\section{The cosine projection as a killing rate}

\subsection*{The phase of one step}

We use atomic units, so energies and rates in imaginary time are both in hartree. In a finite orbital basis let $H=H_1-\frac12\sum_\gamma v_\gamma^2$, with one-body operators $H_1$ and $v_\gamma$. A walker is a Slater determinant $|\phi\rangle$ with a weight $w\ge0$. Its overlap $S=\langle T|\phi\rangle$ with a fixed trial state is a point of the complex overlap plane. For $S\ne0$ define
\begin{equation}
A_\gamma=\langle T|v_\gamma|\phi\rangle,\qquad
\bar v_\gamma=\frac{A_\gamma}{S},\qquad
E_L=\frac{\langle T|H|\phi\rangle}{S}.
\end{equation}
A dot denotes a sum over $\gamma$ without complex conjugation. A step of length $\tau$ draws independent standard normal fields $x_\gamma$ and applies the force-biased propagator, without renormalising the walker:
\begin{equation}
|\phi'\rangle=e^{-\tau H_1/2}\,e^{(\sqrt\tau\,x+\tau\bar v)\cdot v}\,e^{-\tau H_1/2}|\phi\rangle .
\label{eq:step}
\end{equation}
We take the phaseless rule for the weight in the form
\begin{equation}
w'=w\,e^{-\tau\,\mathrm{Re}\,E_L}\max(0,\cos\Delta\theta),\qquad
\Delta\theta=\arg\frac{S'}{S}\in(-\pi,\pi].
\label{eq:rule}
\end{equation}

Expanding Eq.~\eqref{eq:step} at fixed $S\ne0$ gives
\begin{equation}
\frac{S'}{S}=1+\sqrt\tau\,x\cdot\bar v
+\tau\left[\bar v\cdot\bar v+\frac{\langle T|\frac12(x\cdot v)^2-H_1|\phi\rangle}{S}\right]+O(\tau^{3/2}),
\label{eq:ratio}
\end{equation}
so that $\Delta\theta=\sqrt\tau\,x\cdot\mathrm{Im}\,\bar v+O(\tau)$. The leading term is a centred Gaussian of variance $\sigma^2=\tau\sum_\gamma(\mathrm{Im}\,\bar v_\gamma)^2$, whose mean cosine is $e^{-\sigma^2/2}$. The $O(\tau)$ term is even in $x$, so its product with the leading term averages to zero. Clipping the cosine requires $|\Delta\theta|>\pi/2$, hence fields of order $\tau^{-1/2}$, whose probability vanishes faster than any power of $\tau$. With $\mathrm{E}$ denoting the average over the fields,
\begin{equation}
\mathrm{E}[\max(0,\cos\Delta\theta)]=e^{-\kappa\tau}+O(\tau^2),\qquad
\kappa=\frac12\sum_\gamma(\mathrm{Im}\,\bar v_\gamma)^2 .
\label{eq:kappa}
\end{equation}
The variance of the factor is $O(\tau^2)$ per step, and a fixed time contains of order $1/\tau$ steps. As $\tau\to0$ along a path with $S\ne0$, the product of the factors therefore tends to $\exp(-\int\kappa\,dt)$. The projection survives the limit and is equivalent to removing walkers at the rate $\kappa$.

\subsection*{The origin of the overlap plane}

Field $\gamma$ displaces $S$ along $A_\gamma$. If $\chi_\gamma=\arg A_\gamma-\arg S$ is the angle between this displacement and the radius, then
\begin{equation}
\kappa=\frac{1}{2|S|^2}\sum_\gamma|A_\gamma|^2\sin^2\chi_\gamma .
\label{eq:plane}
\end{equation}
The rate diverges as $|S|^{-2}$ on any approach to the origin along which the sum tends to a nonzero limit. If instead $H_1$, the $v_\gamma$, the trial state and the walker are all real, $S$ stays real and $\kappa=0$. Then $\Delta\theta$ is $0$ or $\pi$, and the factor is $1$ if $S$ keeps its sign and $0$ if it changes sign. This is the constrained-path rule.

To see that the origin is emptied, note that the bracket in Eq.~\eqref{eq:ratio} has the mean $\bar v\cdot\bar v-E_L$. The limit $\tau\to0$ is thus the It\^o process
\begin{equation}
\frac{dS}{S}=\bar v\cdot dW+(\bar v\cdot\bar v-E_L)\,dt,\qquad
\frac{dw}{w}=-(\mathrm{Re}\,E_L+\kappa)\,dt,
\end{equation}
with independent real Wiener processes $W_\gamma$. It\^o's formula gives $d\ln S=\bar v\cdot dW+(\frac12\bar v\cdot\bar v-E_L)\,dt$. Since $\mathrm{Re}(\bar v\cdot\bar v)=|\mathrm{Re}\,\bar v|^2-2\kappa$, the quantity $M=w/|S|$ obeys
\begin{equation}
d\ln M=-\mathrm{Re}\,\bar v\cdot dW-\tfrac12|\mathrm{Re}\,\bar v|^2dt,\qquad
dM=-M\,\mathrm{Re}\,\bar v\cdot dW .
\end{equation}
Without the projection $M$ would have the drift $\kappa M$; the killing cancels it. Being a nonnegative local martingale, $M$ is a supermartingale. Start from $w_0$ and $S_0$, and let $t_\epsilon$ be the first time at which $|S|=\epsilon<|S_0|$. At that time $M=w/\epsilon$, and the optional stopping theorem gives, for every $t$,
\begin{equation}
\mathrm{E}\left[w(t_\epsilon)\,\mathbf{1}_{t_\epsilon\le t}\right]\le\frac{\epsilon\,w_0}{|S_0|}.
\label{eq:bound}
\end{equation}
The mean weight arriving at a circle around the origin vanishes at least linearly with its radius.

\subsection*{A one-field model of two electrons}

Two electrons of opposite spin occupy a bonding orbital $g$ and an antibonding orbital $u$. For each electron let $X$ exchange $g$ and $u$, and let $Z$ be $-1$ on $g$ and $+1$ on $u$. The model is defined by
\begin{equation}
H_1=\frac{\Delta}{2}(Z_\uparrow+Z_\downarrow),\qquad
v=i\sqrt K\,(X_\uparrow+X_\downarrow),
\end{equation}
with level spacing $\Delta>0$ and exchange coupling $K>0$. The interaction is $-v^2/2=K(1+X_\uparrow X_\downarrow)$. On the pair $|gg\rangle,|uu\rangle$ the Hamiltonian has diagonal elements $K\mp\Delta$ and off-diagonal element $K$; on the pair $|gu\rangle,|ug\rangle$ all its elements equal $K$, so the energies there are nonnegative. We take as trial state the ground state, of energy $K-\sqrt{\Delta^2+K^2}$:
\begin{equation}
|T\rangle=|gg\rangle-\lambda|uu\rangle,\qquad
\Delta=K\,\frac{1-\lambda^2}{2\lambda},\qquad 0<\lambda<1 .
\label{eq:trial}
\end{equation}

A walker with both electrons in the orbital $g+zu$ has $S=1-\lambda z^2$ and $A=2i\sqrt K(1-\lambda)z$. For imaginary $z$, $\bar v$ is real and $\kappa=0$. For real $z$, the displacement is perpendicular to the radius, and Eq.~\eqref{eq:plane} becomes
\begin{equation}
\kappa(z)=K\,\frac{2(1-\lambda)^2z^2}{(1-\lambda z^2)^2}.
\label{eq:model}
\end{equation}
The overlap vanishes at $z_0=\lambda^{-1/2}$. As $z\to z_0$ along the real axis, $\kappa S^2$ tends to $C=(2/\lambda)K(1-\lambda)^2$.

\subsection*{Inferring the model from its killing rates}

\paragraph{Problem.} Walkers are prepared at $z_1=1$, $z_2=2$ and $z_3=2.5$. For each, the mean loss $1-\mathrm{E}[\max(0,\cos\Delta\theta)]$ in one step is divided by $\tau$ and extrapolated to $\tau=0$. The results, made up for this exercise, are
\begin{equation}
\kappa_1=0.362,\qquad \kappa_2=3.66,\qquad \kappa_3=18.9
\end{equation}
in hartree, with independent relative standard errors $\eta=0.01$. The positions carry no error. Find $K$, $\Delta$, $z_0$ and $C$ from the first two rates, with their errors, and test the solution on the third.

\paragraph{Inversion.} At $z=1$ the parameter $\lambda$ cancels from Eq.~\eqref{eq:model}, so $K=\kappa_1/2$. The second rate fixes
\begin{equation}
\rho=\sqrt{\frac{\kappa_2}{\kappa_1}}=\frac{(1-\lambda)z_2}{|1-\lambda z_2^2|}=3.18.
\end{equation}
The rate does not reveal the sign of $S$, so there are two solutions,
\begin{equation}
\lambda_\mp=\frac{\rho\mp z_2}{z_2(\rho z_2\mp1)},
\end{equation}
the upper sign for $z_2<z_0$ and the lower for $z_2>z_0$. Both $\lambda_-=0.110$ and $\lambda_+=0.352$ lie between $0$ and $1$. Through Eq.~\eqref{eq:model} they predict 18.4 and 0.661 hartree for the third rate. The second prediction is too small by more than a factor of twenty, so $\lambda=\lambda_-$, and Eq.~\eqref{eq:trial} yields $\Delta$.

The plot below shows $\kappa^{-1/2}$ from Eq.~\eqref{eq:model} for both solutions at $K=0.181$ hartree, so that the divergence of the rate appears as a zero, at $z_0=3.01$ for $\lambda_-$ and at $z_0=1.69$ for $\lambda_+$. Both curves pass through the first two data points, the one for $\lambda_+$ reaching its zero between them. Only the curve for $\lambda_-$ also meets the third point.

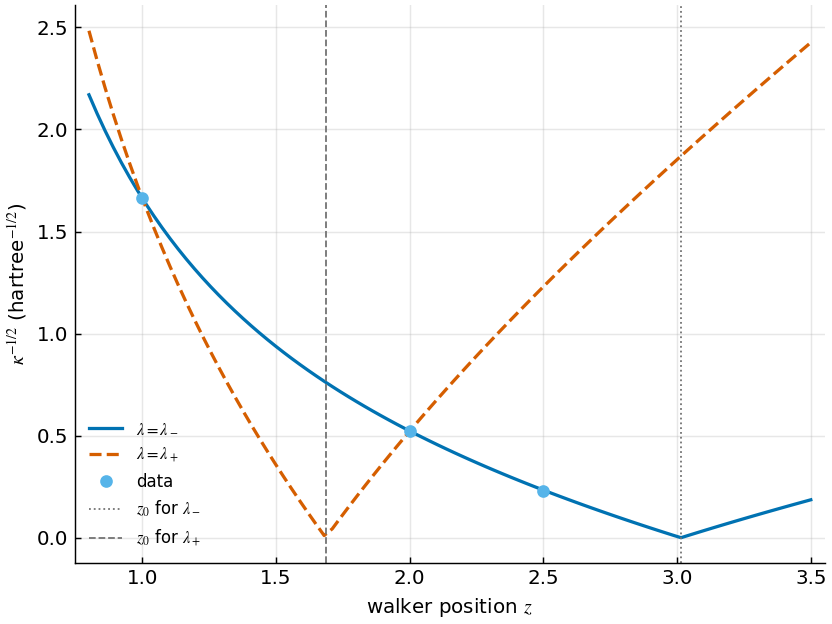

\paragraph{Propagation of errors.} We work to first order in the relative data errors $\delta_i=\delta\kappa_i/\kappa_i$. Logarithmic differentiation of Eq.~\eqref{eq:model} gives
\begin{equation}
\delta\ln\kappa=\delta\ln K+s(z)\,\delta\ln\lambda,\qquad
s(z)=\frac{2\lambda(z^2-1)}{(1-\lambda)(1-\lambda z^2)} .
\end{equation}
Since $s(1)=0$, writing $s_2=s(z_2)=1.33$ we obtain
\begin{equation}
\delta\ln K=\delta_1,\qquad
\delta\ln\lambda=\frac{\delta_2-\delta_1}{s_2}.
\end{equation}
The relative standard errors are therefore $\eta$ for $K$, $\sqrt2\,\eta/|s_2|$ for $\lambda$, and half of the latter for $z_0$. At fixed $\eta$ the error of $\lambda$ diverges as $z_2\to1$ and vanishes as $z_2\to z_0$, where the rate itself diverges.

Each remaining quantity has the form $Q=Kf(\lambda)$. With $p=d\ln f/d\ln\lambda$,
\begin{equation}
\delta\ln Q=\left(1-\frac{p}{s_2}\right)\delta_1+\frac{p}{s_2}\,\delta_2,\qquad
\frac{\sigma_Q}{Q}=\eta\sqrt{\left(1-\frac{p}{s_2}\right)^2+\left(\frac{p}{s_2}\right)^2}.
\end{equation}
This form includes the correlation of $K$ and $\lambda$ through their shared datum $\kappa_1$. For $\Delta$ we have $p=-(1+\lambda^2)/(1-\lambda^2)$, for $C$ we have $p=-(1+\lambda)/(1-\lambda)$, and for the predicted third rate $p=s(z_3)$. The parameters of the model are
\begin{equation}
\begin{aligned}
K&=(0.1810\pm0.0018)\ \text{hartree}, &
\lambda&=0.1101\pm0.0012,\\
\Delta&=(0.812\pm0.016)\ \text{hartree}, &
z_0&=3.014\pm0.016,\\
C&=(2.60\pm0.06)\ \text{hartree}.
\end{aligned}
\end{equation}

The predicted third rate is $(18.4\pm0.7)$ hartree. Its error is independent of that of $\kappa_3$, so the two add in quadrature. The difference between datum and prediction is 0.70 combined standard errors, and the three rates are consistent with one pair $K,\Delta$.

With the inferred $\lambda$, a walker of unit weight started at $z_2$ has $S_0=0.560$. By Eq.~\eqref{eq:bound}, the mean weight it delivers to the circle of radius $\epsilon=0.01$ is at most 0.018, however long it is propagated.